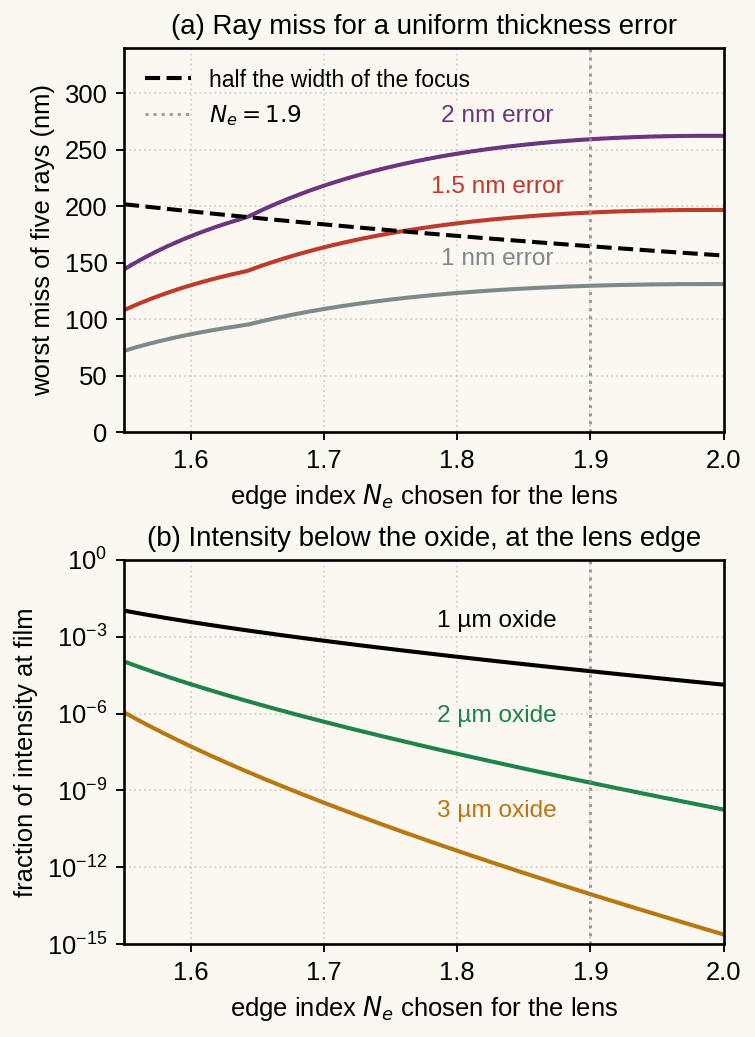

**Figure 1.** Choice of edge index $N_e$ for a silicon Luneburg lens of radius $R = 20$ µm on oxide, with air above, at a vacuum wavelength of 1550 nm. The film thickness is redesigned at each $N_e$ so that the effective index of the lowest TE mode obeys $N^2 = N_e^2(2 - r^2/R^2)$; the surrounding film keeps the edge thickness. **(a)** Largest miss at the design focus among rays entering at 0.1, 0.3, 0.5, 0.7 and 0.9 $R$, to first order in a thickness error common to the lens and its surroundings. The kink marks a change in which ray is worst. Dashed: half the full width at half maximum of the focus, estimated for the magnetic field normal to the film. **(b)** Evanescent intensity at the bottom of the oxide, relative to that at the film's lower face, for three oxide thicknesses. Dotted lines: $N_e = 1.9$.

We call a thickness error tolerable if the worst ray lands within half the focal width, that is, if its solid curve in Fig. 1a lies below the dashed line. With thickness controlled to 1 nm, the whole plotted range qualifies, and a high $N_e$ is preferable because it gives both a narrower focus and better isolation from the substrate. With 1.5 nm control, the upper limit on $N_e$ is where the red curve meets the dashed line; with 2 nm, it falls to about 1.64. The gain at low index has two causes. From $N_e = 1.9$ to 1.64 the focus widens, which raises the allowed miss by 16%, while the miss itself falls by 27% because the lens responds more evenly to thickness. Scaling $N$ by one factor everywhere leaves the ray paths unchanged, so only the difference in relative index change across the lens moves the focus. At $N_e = 1.9$, an extra nanometre of silicon raises $N$ by 0.55% at the rim but by only 0.17% at the centre. At $N_e = 1.55$ the figures are 0.59% and 0.40%, which halves the mismatch. These limits apply to uniform errors. An error that grows with etch depth is more harmful: at $N_e = 1.9$, etching a 220 nm starting film 2% too deep everywhere gives a worst miss of about 530 nm.

A lower index costs isolation from the substrate (Fig. 1b) and adds radiation at the rim. The intensity falls across an oxide of thickness $d$ as $\exp(-2k_0\gamma_s d)$, where $k_0$ is the vacuum wavenumber and $\gamma_s = \sqrt{N_e^2 - 1.444^2}$. Going from $N_e = 1.9$ to 1.64 reduces $\gamma_s$ from 1.235 to 0.777, so matching the isolation of 2 µm of oxide at the higher index requires $2 \times 1.235/0.777 \approx 3.2$ µm at the lower one. The same trade can be followed graphically: a horizontal line drawn leftwards from the green curve at $N_e = 1.9$ reaches the orange curve close to the 2 nm limit of Fig. 1a. Over the same step, the upper estimate of the power fraction radiated locally at the rim rises from $1 \times 10^{-3}$ to about $1.7 \times 10^{-2}$, because the more weakly bound mode changes shape faster with thickness and lies closer in index to the radiation in the oxide.

For 1.5 nm control, 2 µm of oxide may suffice, since moving to the red curve's limit costs less than two decades of isolation. For 2 nm control, the choice depends on the aperture needed. At fixed $N_e$ the miss scales with $R$ while the focal width does not, so the grey curve also describes a 2 nm error in a lens of 10 µm radius, and it stays below the dashed line even at $N_e = 1.9$. Its steeper surface raises the rim estimate to $4 \times 10^{-3}$, still about a quarter of that for the 20 µm lens at 1.64, and 2 µm of oxide keeps its isolation. Where half the aperture is enough, the smaller lens is therefore the better choice; where the full 20 µm radius is required, an edge index just below 1.64 on about 3 µm of oxide meets the focusing criterion, at the price of the higher radiation estimate.